A constant prefactor in the 1/E lifetime model: what changes when it goes

The gate oxide of a silicon power MOSFET is stressed at E_s = 10 MV/cm and used at E_0 = 5 MV/cm. Two models carry the lifetime t from one field to the other. Treat the oxide as a model system with a uniform field, held constant during each test, and with the same temperature at stress and in use. Fields are positive magnitudes, ln is the natural logarithm, and r = E_s/E_0 > 1.

1. The gap with a constant prefactor

E model: t = A exp(−γE)
1/E model: t = C exp(G/E)

A, C, γ and G do not depend on field. Define the local slope as −d ln t/dE. It is γ in the E model and G/E² in the 1/E model. Both models are required to agree in lifetime and in local slope at E_s, so G = γE_s².

Pause and predict: below E_s, which model has the steeper slope?

The 1/E model does, because γE_s²/E² exceeds γ when E < E_s. Its lifetime therefore climbs faster on the way down to E_0:

E model: ln[t(E_0)/t(E_s)] = γ(E_s − E_0)
1/E model: ln[t(E_0)/t(E_s)] = γE_s²(1/E_0 − 1/E_s) = γE_s(E_s − E_0)/E_0

Subtracting the first line from the second gives the logarithmic gap

L = γ(E_s − E_0)²/E_0.

The 1/E model predicts a lifetime longer by the factor exp(L). With an assumed slope γ = 3 cm/MV, L = 15 and the factor is 3.27 × 10⁶.

2. Where the assumption enters

The assumption under examination is that C does not depend on field. It is used twice: in the slope match, where differentiating ln C gives nothing, and in the extrapolation, where C cancels from t(E_0)/t(E_s).

Here is a model in which it fails. Suppose breakdown occurs after a fixed injected charge per area Q, so that t = Q/J. Let the current density J follow the Fowler–Nordheim law for tunnelling through a triangular barrier, J = aE² exp(−B/E), with a and B independent of field. Then

t = (Q/a) E⁻² exp(B/E).

The prefactor now varies as E⁻². To follow its effect, write the more general form

t = C (E/E_s)^(−m) exp(B/E), with m ≥ 0.

Setting m = 0 restores the constant prefactor, and m = 2 is the tunnelling model.

Pause and predict: the new power of E raises the lifetime at low field. Will the gap between the models grow or shrink?

3. Match again, then extrapolate

It is tempting to answer "grow", since the power alone multiplies t(E_0)/t(E_s) by r^m. But the slope at E_s is fixed, and the power now supplies part of it:

−d ln t/dE = m/E + B/E².

Setting this equal to γ at E_s gives

B = γE_s² − mE_s.

The exponential part must be weaker than before. For m = 2 and the assumed γ, the constant in the exponent drops from G = 300 MV/cm to B = 280 MV/cm.

Now extrapolate, using 1/E_0 − 1/E_s = (r − 1)/E_s:

ln[t(E_0)/t(E_s)] = m ln r + (γE_s − m)(r − 1).

Subtract the E model's γ(E_s − E_0). The terms in γ combine to L as before, leaving

L_m = γ(E_s − E_0)²/E_0 − m(r − 1 − ln r).

The correction is −m(r − 1 − ln r). It is of first order in m, and no higher order appears.

Its sign follows from the bracket. At r = 1 the bracket is zero, and its derivative, 1 − 1/r, is positive for r > 1. The bracket is therefore positive, and for m > 0 the gap shrinks.

4. The size at the stated fields

Pause and predict: must γ be known to find the factor by which the gap changes?

No. The correction contains m and r alone. For m = 2:

Gain from the power of E: r² = 4
Loss from the weaker exponential: exp[−2(r − 1)] = 0.135
Product of the two: 0.541

The correction to the logarithmic gap is −0.614. The lifetime ratio between the two models falls from 3.27 × 10⁶ to 1.77 × 10⁶. Within the tunnelling model, the constant-prefactor formula thus overstates this ratio by a factor of 1.85.

The loss from the weaker exponential outweighs the gain from the power of E at every r > 1 shown, and their product falls further below 1 as the two fields move apart. The curves give the gain, the loss and their product against r = E_s/E_0, with m = 2 held fixed; the vertical line marks the stated fields.

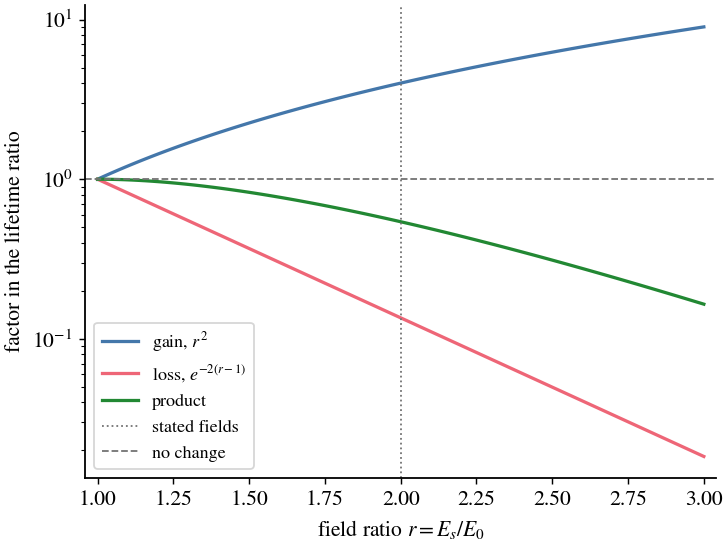

The share of the logarithmic gap removed does depend on γ. For the assumed slope it is 4.09 percent.

5. A last prediction

Let E_0 approach E_s. Does the correction vanish relative to L?

Both quantities vanish, but their ratio does not. With r = 1 + x and small x, r − 1 − ln r approaches x²/2, while L approaches γE_s x². Hence

(removed part of the gap)/L → m/(2γE_s).

For m = 2 and the assumed γ this limit is 3.33 percent. Matching lifetime and slope removes the terms of order zero and one in x from both quantities, so each begins at x². A shorter extrapolation reduces the correction itself, but its share of the gap tends to this nonzero limit.